\section{Minority-carrier sweep-out and the saturation of photoconductive gain}

A photoconductor gives more than one electron of current per absorbed photon when an excess electron--hole pair survives longer than an electron needs to cross the device. The bias shortens the crossing time, but it also carries the excess pairs to a contact where they recombine. This section derives the effective lifetime that results from this competition and shows that the gain tends to a finite limit set by the carrier mobilities.

\subsection{Premises and conventions}

A homogeneous semiconductor bar of cross-section $A$ occupies $0<x<l$. The elementary charge is $q>0$. The applied field $E_0>0$ points along $+x$, so the anode is at $x=0$ and the cathode at $x=l$. Holes drift toward $+x$ and electrons toward $-x$. The premises are as follows.

\begin{enumerate}
\item The equilibrium densities $n_0$ and $p_0$ are uniform, with $n_0>p_0$ (n-type). The mobilities $\mu_n,\mu_p$ and the diffusion coefficients $D_n,D_p$ are constants, independent of the field.
\item Steady, uniform illumination creates $G$ pairs per unit volume and time.
\item The bar is quasi-neutral: the excess electron and hole densities are set equal, $n=n_0+\Delta(x)$ and $p=p_0+\Delta(x)$.
\item Between the contacts, excess pairs recombine at the rate $\Delta/\tau$ with a constant bulk lifetime $\tau$.
\item The illumination is weak, so that all changes are kept to first order in $G$.
\item Both contacts are perfectly recombining, $\Delta(0)=\Delta(l)=0$, and the voltage $V=E_0l$ across the bar is held fixed.
\end{enumerate}

\subsection{The ambipolar equation}

Illumination changes the field to $E_0+e(x)$, where $e$ is of first order in $G$. The hole current density and the total current density are
\begin{equation}
J_p=q\mu_p pE-qD_p\frac{dp}{dx},\qquad
J=q(\mu_n n+\mu_p p)E+q(D_n-D_p)\frac{d\Delta}{dx}.
\end{equation}
The second expression is the sum of the hole current and the electron current $q\mu_n nE+qD_n\,dn/dx$. Its first-order part is
\begin{equation}
\delta J=\sigma_0 e+q(\mu_n+\mu_p)E_0\Delta+q(D_n-D_p)\frac{d\Delta}{dx},
\qquad \sigma_0=q(\mu_n n_0+\mu_p p_0).
\label{eq:dJ}
\end{equation}
In the steady state the total current density does not depend on $x$. Differentiating \eqref{eq:dJ} therefore gives
\begin{equation}
\frac{de}{dx}=-\frac{q}{\sigma_0}\left[(\mu_n+\mu_p)E_0\frac{d\Delta}{dx}
+(D_n-D_p)\frac{d^2\Delta}{dx^2}\right].
\label{eq:de}
\end{equation}

Hole conservation requires $q^{-1}dJ_p/dx=G-\Delta/\tau$. To first order this reads
\begin{equation}
\mu_p p_0\frac{de}{dx}+\mu_pE_0\frac{d\Delta}{dx}-D_p\frac{d^2\Delta}{dx^2}
=G-\frac{\Delta}{\tau}.
\end{equation}
Inserting \eqref{eq:de} removes the unknown field. The coefficient of $E_0\,d\Delta/dx$ becomes
\begin{equation}
\mu_a=\mu_p\left[1-\frac{p_0(\mu_n+\mu_p)}{\mu_n n_0+\mu_p p_0}\right]
=\frac{\mu_n\mu_p(n_0-p_0)}{\mu_n n_0+\mu_p p_0},
\label{eq:mua}
\end{equation}
and the coefficient of $-d^2\Delta/dx^2$ becomes
\begin{equation}
D_a=D_p+\frac{\mu_p p_0(D_n-D_p)}{\mu_n n_0+\mu_p p_0}
=\frac{\mu_n n_0D_p+\mu_p p_0D_n}{\mu_n n_0+\mu_p p_0}.
\end{equation}
The excess density thus obeys
\begin{equation}
D_a\frac{d^2\Delta}{dx^2}-\mu_aE_0\frac{d\Delta}{dx}-\frac{\Delta}{\tau}+G=0 .
\label{eq:amb}
\end{equation}
Since $n_0>p_0$, the ambipolar mobility $\mu_a$ is positive, and the neutral excess drifts in the direction of the holes, toward the cathode. In the extrinsic limit $p_0/n_0\to0$, equation \eqref{eq:mua} gives $\mu_a\to\mu_p$, and likewise $D_a\to D_p$. The minority carrier then sets the motion of the whole excess.

\subsection{Excess density and effective lifetime in the drift limit}

Consider first the limit $D_a\to0$ at fixed $E_0$. Define the drift length
\begin{equation}
L_d=\mu_aE_0\tau .
\end{equation}
Equation \eqref{eq:amb} multiplied by $\tau$ reduces to
\begin{equation}
L_d\frac{d\Delta}{dx}+\Delta=G\tau .
\end{equation}
A first-order equation accepts one boundary condition. Because the excess moves toward $+x$, the density at any point is fixed by what happens upstream of it, and the condition to impose is $\Delta(0)=0$. The full solution with both conditions, obtained below, confirms this choice. Multiplying by the integrating factor $e^{x/L_d}$ and integrating from $0$ to $x$ yields
\begin{equation}
\Delta(x)=G\tau\left(1-e^{-x/L_d}\right).
\label{eq:profile}
\end{equation}

The effective lifetime is defined through the mean excess density, $\langle\Delta\rangle=G\tau_{\mathrm{eff}}$, where
\begin{equation}
\langle\Delta\rangle=\frac1l\int_0^l\Delta\,dx .
\end{equation}
The integral of the exponential in \eqref{eq:profile} is $L_d(1-e^{-l/L_d})$. Hence
\begin{equation}
\boxed{\;\tau_{\mathrm{eff}}=\tau\left[1-\frac{L_d}{l}\left(1-e^{-l/L_d}\right)\right]\;}
\label{eq:taueff}
\end{equation}

The same result follows from counting the time that each pair spends in the bar. A pair created at a distance $y$ from the cathode reaches it after the time $y/(\mu_aE_0)$, unless it recombines first. Its survival probability up to time $t$ is $e^{-t/\tau}$, so its mean residence time is
\begin{equation}
\int_0^{y/(\mu_aE_0)}e^{-t/\tau}\,dt=\tau\left(1-e^{-y/L_d}\right).
\end{equation}
Uniform generation distributes $y$ uniformly over $0<y<l$, and the average over $y$ reproduces \eqref{eq:taueff}.

Two limits follow. For $L_d/l\to0$ the bracket tends to 1 and $\tau_{\mathrm{eff}}\to\tau$. For $L_d/l\to\infty$ the exponential is expanded to second order:
\begin{equation}
\frac{L_d}{l}\left(1-e^{-l/L_d}\right)
=1-\frac{l}{2L_d}+O\!\left(\frac{l^2}{L_d^2}\right),
\qquad
\tau_{\mathrm{eff}}\to\frac{\tau l}{2L_d}=\frac{l}{2\mu_aE_0}.
\label{eq:sweep}
\end{equation}
The factor of two expresses the mean distance $l/2$ from the point of generation to the cathode. The bulk lifetime has dropped out: in this limit every pair ends at the contact.

\subsection{Photocurrent and gain}

Since the voltage is fixed, $\int_0^l e\,dx=0$. Integrating \eqref{eq:dJ} over the bar and dividing by $l$ gives
\begin{equation}
\delta J=q(\mu_n+\mu_p)E_0\langle\Delta\rangle
+\frac{q(D_n-D_p)}{l}\left[\Delta(l)-\Delta(0)\right].
\label{eq:dJmean}
\end{equation}
With perfectly recombining contacts the last term vanishes, because $\Delta$ is zero at both ends. The photocurrent therefore depends on the excess density through its mean alone, although the excess is distributed unevenly along the bar. In the drift limit the mean is the one given by \eqref{eq:profile}.

The photoconductive gain $\Gamma$ is the photocurrent divided by $q$ times the number of pairs created in the bar per unit time:
\begin{equation}
\Gamma=\frac{A\,\delta J}{q\,G\,Al}
=\frac{(\mu_n+\mu_p)E_0\,\tau_{\mathrm{eff}}}{l}.
\label{eq:gain}
\end{equation}
This definition refers to absorbed photons that each create one pair. In terms of the transit times $t_n=l/(\mu_nE_0)$ and $t_p=l/(\mu_pE_0)$, the gain is $\Gamma=\tau_{\mathrm{eff}}/t_n+\tau_{\mathrm{eff}}/t_p$.

Let $w=l/L_d$, which is inversely proportional to the field. Equations \eqref{eq:taueff} and \eqref{eq:gain} combine to
\begin{equation}
\Gamma=\frac{\mu_n+\mu_p}{\mu_a}\,\frac{w-1+e^{-w}}{w^2}.
\label{eq:gainw}
\end{equation}
As $w\to0$ the last fraction tends to $1/2$, and the gain tends to
\begin{equation}
\Gamma_{\mathrm{sat}}=\frac{\mu_n+\mu_p}{2\mu_a}
=\frac{(\mu_n+\mu_p)(\mu_n n_0+\mu_p p_0)}{2\mu_n\mu_p(n_0-p_0)} .
\end{equation}
For extrinsic n-type material, $p_0/n_0\to0$, this becomes
\begin{equation}
\boxed{\;\Gamma_{\mathrm{sat}}=\frac12\left(1+\frac{\mu_n}{\mu_p}\right)\;}
\label{eq:sat}
\end{equation}
The reason for the finite limit can be read from \eqref{eq:gain}. The velocity of the carriers grows in proportion to $E_0$, while $\tau_{\mathrm{eff}}$ falls in proportion to $1/E_0$, so the product settles to a constant. In the extrinsic limit an excess pair stays for half a hole transit time on average. During that time its electron contributes $\mu_n/(2\mu_p)$ to the gain and its hole contributes $1/2$.

The approach to the limit is monotonic. Integration by parts verifies the representation
\begin{equation}
\frac{\Gamma}{\Gamma_{\mathrm{sat}}}
=\frac{2(w-1+e^{-w})}{w^2}
=2\int_0^1(1-t)\,e^{-wt}\,dt .
\label{eq:mono}
\end{equation}
For $0<t<1$ the integrand is positive and decreases as $w$ increases. The gain in the drift limit therefore rises steadily with the field and stays below $\Gamma_{\mathrm{sat}}$ at every finite field. Expanding the exponential under the integral gives $\Gamma/\Gamma_{\mathrm{sat}}=1-w/3+O(w^2)$. Half of the saturated gain is reached where \eqref{eq:mono} equals $1/2$, which occurs at $w=$ 2.56.

\subsection{The effect of diffusion}

The complete equation \eqref{eq:amb} can be solved with both contact conditions. Let $y=x/l$ now denote the scaled position, let $f=1-\Delta/(G\tau)$, and define
\begin{equation}
u=\frac{\mu_aE_0l}{D_a}.
\end{equation}
Multiplying \eqref{eq:amb} by $l^2/D_a$ and using $l^2/(D_a\tau)=wu$ gives
\begin{equation}
f''-uf'-wuf=0,\qquad f(0)=f(1)=1,
\label{eq:f}
\end{equation}
where primes denote derivatives with respect to $y$. The exponents of the two independent solutions are $u/2\pm B$, with
\begin{equation}
B=\sqrt{\frac{u^2}{4}+wu}.
\end{equation}
The combination that satisfies both conditions is
\begin{equation}
f(y)=e^{uy/2}\,\frac{\sinh[B(1-y)]+e^{-u/2}\sinh(By)}{\sinh B}.
\end{equation}

The mean of $f$ follows from \eqref{eq:f} itself. Integrating that equation over $0<y<1$, the drift term drops out because $f(1)=f(0)$, and $wu\langle f\rangle=f'(1)-f'(0)$. The end slopes are
\begin{equation}
f'(0)=\frac u2+B\,\frac{e^{-u/2}-\cosh B}{\sinh B},\qquad
f'(1)=\frac u2+B\,\frac{\cosh B-e^{u/2}}{\sinh B}.
\end{equation}
Since $\tau_{\mathrm{eff}}/\tau=1-\langle f\rangle$, the effective lifetime with drift and diffusion is
\begin{equation}
\frac{\tau_{\mathrm{eff}}}{\tau}
=1-\frac{2B}{wu}\,\frac{\cosh B-\cosh(u/2)}{\sinh B}.
\label{eq:full}
\end{equation}

The drift limit is $u\to\infty$ at fixed $w$. Then $2B/u\to1$ and $B-u/2\to w$, so the hyperbolic fraction tends to $1-e^{-w}$. Equation \eqref{eq:full} returns \eqref{eq:taueff}, which justifies the use of the upstream condition.

Raising the field in a given bar is a different limit: $u$ grows as $E_0$ and $w$ falls as $1/E_0$, while $K=wu$ stays constant. Write $B=u/2+\delta$, so that $\delta(u+\delta)=K$ and $\delta=K/u+O(u^{-3})$. Apart from terms that are exponentially small in $u$, equation \eqref{eq:full} becomes
\begin{equation}
\frac{\tau_{\mathrm{eff}}}{\tau}
=1-\frac{u+2\delta}{u+\delta}\,\frac{1-e^{-\delta}}{\delta}
=\frac{\delta}{2}-\frac{\delta}{u}-\frac{\delta^2}{6}+O(u^{-3}).
\end{equation}
The gain \eqref{eq:gain} is $(\mu_n+\mu_p)/(\mu_aw)$ times this ratio. Replacing $\delta$ by $w$ to the order kept,
\begin{equation}
\frac{\Gamma}{\Gamma_{\mathrm{sat}}}
=1-\frac w3-\frac2u+O(u^{-2}).
\label{eq:approach}
\end{equation}
Diffusion to the contacts thus delays saturation but leaves the limiting gain unchanged. In the extrinsic limit, with nondegenerate holes, the Einstein relation $D_p=\mu_pk_BT/q$ gives $u=qV/(k_BT)$. The diffusion term in \eqref{eq:approach} is then fixed by the ratio of the thermal voltage to the bias.

\subsection{Illustration: a narrow-gap n-type photoconductor}

Consider a model bar of n-type Hg$_{0.8}$Cd$_{0.2}$Te at 77 K. All transport parameters are assumed: $\mu_n=$ 20 m$^2$/(V\,s), $\mu_p=$ 0.05 m$^2$/(V\,s) and $\tau=$ 3000 ns. The assumed length is 0.2 mm, and the bar is taken in the extrinsic limit $p_0/n_0\to0$ with nondegenerate holes. The mobility ratio is 400, and equation \eqref{eq:sat} gives
\begin{equation}
\Gamma_{\mathrm{sat}}=\tfrac12(1+400)=200.5.
\end{equation}

At an assumed field of 20 V/cm the drift length is $L_d=\mu_pE_0\tau=$ 0.300 mm, so $w=$ 0.667. Equation \eqref{eq:taueff} reduces the lifetime to 810 ns, and \eqref{eq:gainw} gives a gain of 162. Had the bulk lifetime been used in \eqref{eq:gain}, the gain would have come out as 602, which exceeds the saturation limit.

The bias at this field is 0.400 V, and $u=$ 60.3. With diffusion included through \eqref{eq:full}, the gain is 156, lower than the drift value by 3.8\%. The same calculation at two further assumed fields completes the table.

\begin{center}
\begin{tabular}{ccccc}
$E_0$ (V/cm) & $w$ & $\tau_{\mathrm{eff}}/\tau$, drift & $\Gamma$, drift & $\Gamma$, with diffusion\\
\hline
5 & 2.67 & 0.651 & 97.9 & 84.0\\
20 & 0.667 & 0.270 & 162 & 156\\
40 & 0.333 & 0.150 & 180 & 177
\end{tabular}
\end{center}

In the drift limit the model reaches half of its saturated gain at 5.21 V/cm. Doubling the field from 20 to 40 V/cm multiplies the gain with diffusion by 1.13, well short of the factor of two that a constant lifetime would give. The shortened stay of the holes cancels most of the benefit of the faster electrons.

Whereas a constant bulk lifetime would let the gain grow in proportion to the field, sweep-out makes it level off toward $\Gamma_{\mathrm{sat}}$, as the plot of $\Gamma$ against $E_0$ shows for the model bar with $l=$ 0.2 mm, $\tau=$ 3000 ns, $\mu_n=$ 20 m$^2$/(V\,s) and $\mu_p=$ 0.05 m$^2$/(V\,s) at 77 K. Diffusion lowers the gain most visibly at small fields, and the curves with and without it draw together as the field rises.

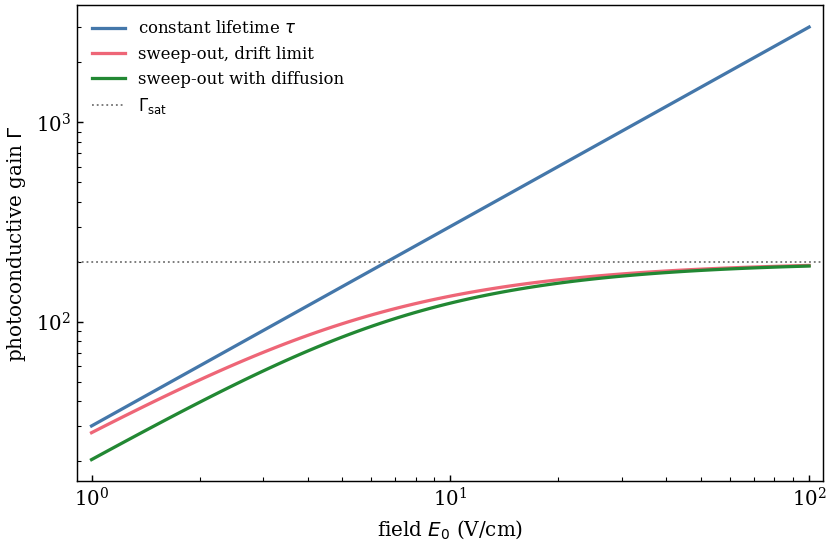

